# Margin comments on the optimal local interaction $U^*$

A lattice model with interactions between different sites is to be represented by a Hubbard model with one on-site parameter $U^*$. The optimal $U^*$ is defined as the value that minimises a variational bound on the free energy.

## 1. At "take two Hamiltonians": what is held fixed

Consider $L\ge2$ sites with one orbital each. The operator $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, with $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. Define

$$K=-\sum_{i\ne j,\sigma}t_{ij}c^\dagger_{i\sigma}c_{j\sigma},\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow},\qquad W=\frac12\sum_{i\ne j}V_{ij}n_in_j ,$$

with real symmetric $t_{ij}$ and $V_{ij}$. The sums run over ordered pairs, so the factor $1/2$ in $W$ counts each pair of sites once. The given model and the trial model are

$$H=K+UD+W,\qquad H^*=K+U^*D .$$

The derivation uses four premises.

1. The electron number $N$ is fixed, with $2\le N\le 2L-2$, and all traces run over $N$-electron states.
2. All sites are equivalent: any site can be carried into any other by a permutation that preserves $t_{ij}$ and $V_{ij}$.
3. Both models have the same $K$, and the real number $U^*$ is the single variational parameter.
4. The inverse temperature $\beta=1/k_BT$ is finite. Alternatively $T=0$, and the ground state of $H^*$ is nondegenerate and is not an eigenstate of $D$.

The eigenstates of $H^*$ are $|m\rangle$, with energies $E_m$ and probabilities $p_m=e^{-\beta E_m}/Z_*$, where $Z_*=\mathrm{Tr}\,e^{-\beta H^*}$. Its free energy is $F_*=-\beta^{-1}\ln Z_*$. Angular brackets denote averages in the equilibrium state of $H^*$, and a prime denotes $d/dU^*$.

## 2. At "by the Peierls–Feynman–Bogoliubov principle": the operators need not commute

Write the partition function $Z$ of $H$ in the eigenbasis of $H^*$. Each diagonal element $\langle m|e^{-\beta H}|m\rangle$ is an average of a convex function over the spectrum of $H$, so Jensen's inequality gives

$$Z=\sum_m\langle m|e^{-\beta H}|m\rangle\ge\sum_m e^{-\beta\langle m|H|m\rangle}=Z_*\sum_m p_m\,e^{-\beta\langle m|H-H^*|m\rangle}.$$

A second use of the inequality, now for the probabilities $p_m$, gives $Z\ge Z_*e^{-\beta\langle H-H^*\rangle}$. Neither step assumes that $H$ and $H^*$ commute. Taking the logarithm, the free energy $F=-\beta^{-1}\ln Z$ obeys

$$F\le\Phi(U^*)=F_*+(U-U^*)\langle D\rangle+\langle W\rangle. \tag{1}$$

At $T=0$, $F_*$ is the energy of the ground state $|g\rangle$ of $H^*$, and $\Phi=\langle g|H|g\rangle$. Equation (1) is then the Rayleigh–Ritz inequality.

## 3. At "set the derivative to zero": two terms cancel

The parameter $U^*$ enters $\Phi$ through $F_*$, through the explicit factor $U-U^*$, and through the state in which the averages are taken. The derivative of the exponential is given by Duhamel's formula,

$$\left(e^{-\beta H^*}\right)'=-\int_0^\beta d\tau\;e^{-(\beta-\tau)H^*}D\,e^{-\tau H^*}. \tag{2}$$

Under a trace the two exponentials combine by cyclic invariance. Hence $Z_*'=-\beta Z_*\langle D\rangle$ and $F_*'=\langle D\rangle$. At $T=0$ the same relation is the Hellmann–Feynman theorem. This term cancels the $-\langle D\rangle$ that comes from the explicit factor, and what remains is

$$\Phi'=(U-U^*)\langle D\rangle'+\langle W\rangle'. \tag{3}$$

The stationarity condition therefore depends on how the averages respond to $U^*$. A constant added to $W$ shifts $\Phi$ and $F$ equally and drops out of (3).

## 4. At "divide by the response": the denominator does not vanish

Let $A$ be a Hermitian operator that does not depend on $U^*$, and write $\delta A=A-\langle A\rangle$. Differentiating $\langle A\rangle=\mathrm{Tr}(Ae^{-\beta H^*})/Z_*$ with (2) gives

$$\langle A\rangle'=-\frac1{Z_*}\sum_{m,n}A_{mn}D_{nm}\int_0^\beta d\tau\,e^{-(\beta-\tau)E_n-\tau E_m}+\beta\langle A\rangle\langle D\rangle .$$

The integral divided by $Z_*$ is

$$\kappa_{mn}=\frac{p_m-p_n}{E_n-E_m},$$

with the value $\beta p_m$ when $E_n=E_m$. Since $\kappa_{mm}=\beta p_m$, the last term of $\langle A\rangle'$ is absorbed by subtracting the means from both operators:

$$\langle A\rangle'=-\chi(A,D),\qquad \chi(A,B)=\sum_{m,n}\kappa_{mn}(\delta A)_{mn}(\delta B)_{nm}. \tag{4}$$

The coefficients $\kappa_{mn}$ are symmetric, and they are positive because the lower of two levels has the larger probability. Thus $\chi$ is real and symmetric for Hermitian arguments, and $\chi(D,D)>0$ unless $D$ is a multiple of the identity. Premise 1 excludes that case: it admits a configuration with one doubly occupied and one empty site, and moving an electron from the first to the second changes $D$.

At $T=0$, first-order perturbation theory for $|g\rangle$ gives $\langle A\rangle'=-\chi(A,D)$ with

$$\chi(A,B)=2\,\mathrm{Re}\sum_{n\ne g}\frac{A_{gn}B_{ng}}{E_n-E_g}. \tag{5}$$

Here $\chi(D,D)>0$ because $|g\rangle$ is not an eigenstate of $D$. In both cases $\langle D\rangle'<0$, and $\Phi'=0$ is equivalent to

$$U^*=U+\frac{\langle W\rangle'}{\langle D\rangle'}=U+\frac{\chi(W,D)}{\chi(D,D)}. \tag{6}$$

Equation (6) can also be written $\chi(D,H-H^*)=0$. Along the path $H^*+\lambda(H-H^*)$ from the trial model to the given one, the argument that led to (4) gives the initial slope of the average of $A$ as $-\chi(A,H-H^*)$. At the optimal $U^*$ the double occupancy therefore has no term of first order in $\lambda$.

## 5. At "by translational invariance": where the factor 1/2 comes from

The equilibrium state of $H^*$ shares the symmetries of premise 2, so any site can serve as the origin $0$. Define the double occupancy per site and, for $j\ne0$, the density correlation:

$$d=\langle n_{0\uparrow}n_{0\downarrow}\rangle,\qquad C_j=\langle n_0n_j\rangle=\sum_{\sigma\sigma'}\langle n_{0\sigma}n_{j\sigma'}\rangle .$$

Every site contributes equally to $D$ and to the outer sum in $W$, which gives $\langle D\rangle=Ld$ and $\langle W\rangle=\tfrac L2\sum_{j\ne0}V_{0j}C_j$. The factor $L$ cancels in (6), while the pair-counting factor survives:

$$\boxed{U^*=U+\frac12\sum_{j\ne0}\sum_{\sigma\sigma'}V_{0j}\,\frac{d\langle n_{0\sigma}n_{j\sigma'}\rangle/dU^*}{d\langle n_{0\uparrow}n_{0\downarrow}\rangle/dU^*}} \tag{7}$$

## 6. At "charge is conserved": the sum rule

At fixed $N$, the operator $\sum_jn_j$ is the number $N$. Multiplying it by $n_0$ and averaging gives

$$\langle n_0^2\rangle+\sum_{j\ne0}C_j=N\langle n_0\rangle .$$

For fermions $n_{0\sigma}^2=n_{0\sigma}$, so $n_0^2=n_0+2n_{0\uparrow}n_{0\downarrow}$. Equivalence of the sites gives $\langle n_0\rangle=N/L$ for every $U^*$. Therefore

$$2d+\sum_{j\ne0}C_j=\frac{N(N-1)}{L},\qquad \sum_{j\ne0}C_j'=-2d'. \tag{8}$$

Premise 1 was needed to take $N$ out of the average, and premise 2 to make $\langle n_0\rangle$ independent of $U^*$. The factor 2 in (8) matches the factor $1/2$ in (7), so that the natural weights are normalised:

$$w_j=-\frac{C_j'}{2d'},\qquad \sum_{j\ne0}w_j=1 .$$

In terms of these weights, (7) reads

$$\boxed{U^*=U-\bar V,\qquad \bar V=\sum_{j\ne0}w_jV_{0j}} \tag{9}$$

Multiplied by $L/2$, the first relation in (8) counts electron pairs: $\langle D\rangle$ pairs sit on one site, the others on two different sites, and their total is $N(N-1)/2$. Each on-site pair gained through a change of $U^*$ thus costs $U$ and removes one intersite pair, which saves the energy $\bar V$.

The sum rule fixes the sum of the weights and leaves their signs open. Comment 11 gives a case with a negative weight, in which the weighted mean $\bar V$ can lie outside the range of the $V_{0j}$.

## 7. At "solve for $U^*$": the equation is implicit

The weights are responses of $H^*$. They depend on $U^*$, the hopping, the filling and the temperature, and they contain neither $U$ nor $V_{ij}$. Equation (9) is thus a self-consistency condition, $U^*=U-\bar V(U^*)$. Inserting $\langle W\rangle'=-\bar V\langle D\rangle'$ in (3) gives

$$\Phi'=\chi(D,D)\,\left[U^*-U+\bar V(U^*)\right]. \tag{10}$$

The slope of the bound has the sign of the bracket. If $\bar V$ is bounded as a function of $U^*$, the bracket is negative for large negative $U^*$ and positive for large positive $U^*$, so $\Phi$ attains its minimum at a solution of (9). At any solution the bracket vanishes, and

$$\Phi''=\chi(D,D)\,(1+\bar V'). \tag{11}$$

A solution is a local minimum if $1+\bar V'>0$. If there are several such solutions, the optimum is the one with the lowest $\Phi$.

## 8. At "only neighbours respond": no coordination number appears

Suppose that $C_j'=0$ for all sites beyond the nearest neighbours, and that all nearest neighbours have the same interaction $V_{01}$ with site $0$. By (8), the weights of the neighbours then add up to one, however many neighbours there are. Equation (9) becomes

$$\boxed{U^*=U-V_{01}} \tag{12}$$

The assumption concerns the response, so the interaction itself may have any range. Without the assumption, subtracting $V_{01}\sum_jw_j=V_{01}$ from $\bar V$ gives the correction to (12):

$$U^*=U-V_{01}+\sum_{j\ \mathrm{beyond\ neighbours}}w_j\,(V_{01}-V_{0j}). \tag{13}$$

The correction also vanishes if all $V_{ij}$ have one common value $V$. In that case pair counting gives the operator identity $W=V[N(N-1)/2-D]$. The Hamiltonian $H$ then differs by a constant from $H^*$ with $U^*=U-V$, and (1) holds as an equality. A lattice of two sites is an instance, since it has a single intersite interaction.

## 9. At "take a ring of six sites": checking the premises

From here on let $L=N=6$ and $T=0$, with hopping $t>0$ between neighbours on a regular hexagon. Work in the sector with three electrons of each spin, which contains a member of every spin multiplet. In each basis configuration, order the creation operators by spin first and by site second.

A hop between consecutively numbered sites passes no other operator. A hop across the bond that closes the ring passes two operators of the same spin, which leaves the sign unchanged. All nonzero off-diagonal elements of $H^*$ and $H$ therefore equal $-t$, and repeated hops connect all configurations. By the Perron–Frobenius theorem, the lowest state of the sector is unique and has positive amplitudes.

This state overlaps the positive ground state of $K$, a closed-shell singlet, so it is a singlet too and is nondegenerate among all six-electron states. It has amplitude on configurations with different values of $D$ and hence is not an eigenstate of $D$. Premise 4 holds for every finite $U^*$.

Each site has two neighbours one step away, two sites two steps away and one site three steps away. Call the corresponding interactions $V_1$, $V_2$, $V_3$, so that $V_1=V_{01}$. With $\delta n_i=n_i-1$, let $Q_r$ be the sum of $\delta n_i\,\delta n_j$ over the unordered pairs that are $r$ steps apart. Since $\langle\delta n_0\,\delta n_j\rangle=C_j-1$, the total weight of shell $r$ is

$$\Omega_r=-\frac{\langle Q_r\rangle'}{\langle D\rangle'},\qquad \bar V=\sum_{r=1}^3\Omega_rV_r, \tag{14}$$

where $\Omega_1=2w_1$, $\Omega_2=2w_2$ and $\Omega_3=w_3$. The sum rule takes the operator form $Q_1+Q_2+Q_3=-D$.

## 10. At "strong coupling": a limit in which the neighbour rule holds

Put $x=t/U^*$. The matrix $H^*/U^*=D+K/U^*$ is Hermitian and linear in $x$, so by Rellich's theorem its ground state has a convergent power series for small $x>0$. The leading term $|s\rangle$ has one electron on each site and nonnegative amplitudes.

To first order, the part of the state with $D>0$ is $-K|s\rangle/U^*$. It does not vanish, because every configuration in $|s\rangle$ has a pair of antiparallel neighbours and all hopping amplitudes have the same sign. Each of its configurations contains one doubly occupied site next to one empty site. Consequently

$$\langle D\rangle=\frac{\langle s|K^2|s\rangle}{U^{*2}}+O(x^3).$$

The product $\delta n_0\,\delta n_j$ is diagonal in the configurations and vanishes if either site is singly occupied. For sites that are not neighbours, a nonzero value requires at least two hops, hence an amplitude of order $x^2$ and a probability of order $x^4$. Differentiation multiplies a term $x^k$ by $-k/U^*$ and preserves the relative orders. Thus $\Omega_2$ and $\Omega_3$ are $O(x^2)$, and $\Omega_1=1+O(x^2)$.

On this ring, (12) is therefore the limit of (9) for $U^*\gg t$. The condition involves the reduced interaction $U^*$, so $U\gg t$ does not by itself imply it.

## 11. At "weighted mean": one weight is negative at weak coupling

At $U^*=0$ the orbitals have wave numbers $k=\pi l/3$ and energies $-2t\cos k$. Those with $l=0,\pm1$ are filled for both spins, and those with $l=\pm2,3$ are empty. With $\rho_{q\sigma}=\sum_kc^\dagger_{k+q,\sigma}c_{k\sigma}$,

$$D=\frac1L\sum_q\rho_{q\uparrow}\rho_{-q\downarrow}.$$

The term $q=0$ is a constant. Every other term creates one particle–hole pair of each spin, with momenta $q$ and $-q$ and an amplitude of modulus $1/L$. The operator $n_{0\uparrow}n_{j\downarrow}$ reaches the same state with this amplitude multiplied by a phase $e^{\pm iqj}/L$. A product of two densities of equal spin cannot reach it. Equation (5) therefore gives

$$\langle n_{0\uparrow}n_{j\downarrow}\rangle'=-\frac{2}{L^3}G_j,\qquad G_j=\sum_{q\ne0}S_q\cos qj,\qquad S_q=\sum_{\omega,\tilde\omega}\frac1{\omega+\tilde\omega},$$

where $\omega$ and $\tilde\omega$ each run over the particle–hole energies at momentum transfer $q$:

| $q$ | Energies | $tS_q$ |
|---|---|---|
| $\pm\pi/3$ | $2t$ | $1/4$ |
| $\pm2\pi/3$ | $3t,\ 3t$ | $2/3$ |
| $\pi$ | $2t,\ 2t,\ 4t$ | $1+2/3+1/8=43/24$ |

Summing over $q$ gives $24t\,G_j=87,\,-53,\,21,\,-23$ for $j=0,1,2,3$. The two opposite-spin terms in $C_j'$ are equal, and $d'$ is the case $j=0$ of the formula above, so $w_j=-G_j/G_0$. The shell weights are

$$\Omega_1=\frac{106}{87},\qquad \Omega_2=-\frac{42}{87},\qquad \Omega_3=\frac{23}{87}. \tag{15}$$

They add up to one, as (8) requires, and the second is negative. The mean interaction is

$$\bar V(0)=V_1+\frac{42(V_1-V_2)-23(V_1-V_3)}{87}. \tag{16}$$

For $V_1>V_2>V_3$, it exceeds all three interactions whenever $42(V_1-V_2)>23(V_1-V_3)$.

## 12. At "for benzene": a numerical illustration in the PPP model

The Pariser–Parr–Pople (PPP) model of benzene is taken to be the ring of comment 9, with one $\pi$ orbital per site and the intersite term

$$W_{\rm PPP}=\frac12\sum_{i\ne j}V_{ij}(n_i-1)(n_j-1)=\sum_{r=1}^3V_rQ_r .$$

With $v=\sum_{j\ne0}V_{0j}$, expanding the product gives $W_{\rm PPP}=W-vN+Lv/2$. The difference from $W$ is a constant, so (9) applies unchanged.

Assume the round parameters $t=$ 2.5 eV, $U=$ 11 eV and a side length $a=$ 1.4 Å. Assume also the Ohno form for the interaction at distance $R$,

$$V(R)=\frac{U}{\sqrt{1+(R/\ell)^2}},\qquad \ell=\frac{e^2}{4\pi\varepsilon_0U},$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. All the numbers below belong to this model. The distances $a$, $\sqrt3\,a$ and $2a$ give $V_1=$ 7.51 eV, $V_2=$ 5.23 eV and $V_3=$ 4.66 eV.

**Reducing the matrix.** A hop either interchanges a singly occupied site with an adjacent empty or doubly occupied one, or converts two antiparallel neighbours into an empty and a doubly occupied site, or does the reverse. These rules and the values of $D$ and $Q_r$ are preserved by the symmetries of the hexagon, by reversing all spins, and by interchanging empty with doubly occupied sites. The unique positive ground state thus has equal amplitudes on configurations related by these operations.

The $\binom63^2$ configurations fall into 3, 8, 8 and 3 such classes for $D=0,1,2,3$. Let class $\mu$ contain $N_\mu$ configurations, each with $M_{\mu\nu}$ hops into class $\nu$. Between the normalised sums over the classes,

$$K_{\mu\nu}=-t\,M_{\mu\nu}\sqrt{N_\mu/N_\nu},$$

while $D$ and $Q_r$ are diagonal. The ground states of both $H^*$ and $H$ follow from matrices of dimension 22.

**Obtaining the responses.** Let $E(U^*,\lambda)$ be the lowest eigenvalue of $H^*+\lambda A$. The Hellmann–Feynman theorem gives $\langle A\rangle=\partial E/\partial\lambda$ and $\langle A\rangle'=\partial^2E/\partial U^*\partial\lambda$ at $\lambda=0$. These derivatives are evaluated by central differences, and the zero of the bracket in (10) is found by the secant method, starting from $U-V_1$.

**The solution.** At self-consistency the shell weights (14) are $\Omega_1=$ 0.939, $\Omega_2=$ -0.107 and $\Omega_3=$ 0.169. They give $\bar V=$ 7.28 eV and

$U^*=$ 3.72 eV, or $U^*/t=$ 1.49,

compared with $U/t=$ 4.40 in the given model. The factor $1+\bar V'$ in (11) equals 0.87 and is positive, so the solution is a minimum of the bound.

The neighbour rule (12) gives 3.49 eV, to which (13) adds the correction 0.24 eV. The weak-coupling weights (15) would give $\bar V(0)=$ 7.86 eV, which is larger than each of the three interactions, and the estimate $U-\bar V(0)=$ 3.14 eV.

**The bound.** Diagonalising $H$ with $W_{\rm PPP}$ gives the ground-state energy $E_{\rm PPP}=$ -15.005 eV and a double occupancy per site of 0.206. The three trial states compare as follows.

| Choice of trial interaction | $U^*$ (eV) | $\Phi-E_{\rm PPP}$ (eV) | $d$ |
|---|---|---|---|
| Unreduced, $U$ | 11.00 | 2.1828 | 0.099 |
| Neighbour rule, $U-V_1$ | 3.49 | 0.2352 | 0.202 |
| Self-consistent, $U-\bar V$ | 3.72 | 0.2331 | 0.199 |

All three values of $\Phi$ lie above $E_{\rm PPP}$, as (1) requires, and the self-consistent one is the lowest. Its double occupancy is also closer to that of the PPP ground state than is the double occupancy of the Hubbard model with the unreduced $U$.

The minimum of the bound is shallow, as the plot of $\Phi-E_{\rm PPP}$ against $U^*$ shows for $t=$ 2.5 eV, $U=$ 11 eV and the Ohno interactions above. The neighbour rule misses the optimal $U^*$ by 0.24 eV but raises $\Phi$ by only 0.002 eV, whereas the unreduced $U$ raises it by 1.95 eV. The 0.23 eV that remains at the minimum cannot be removed by any choice of $U^*$.

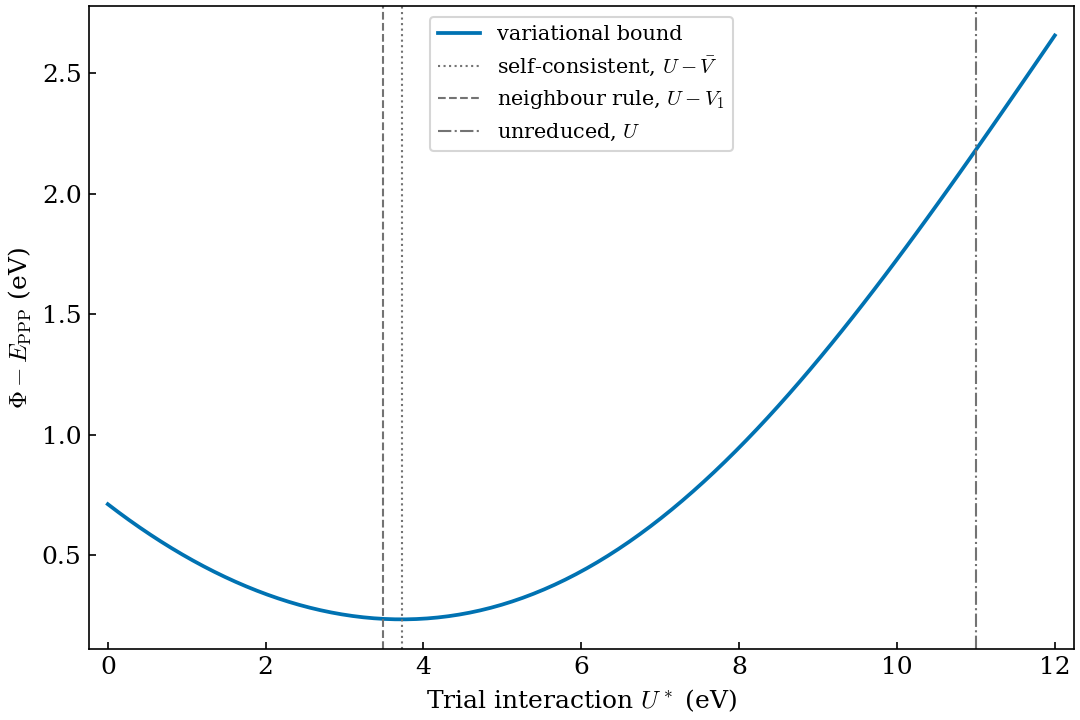

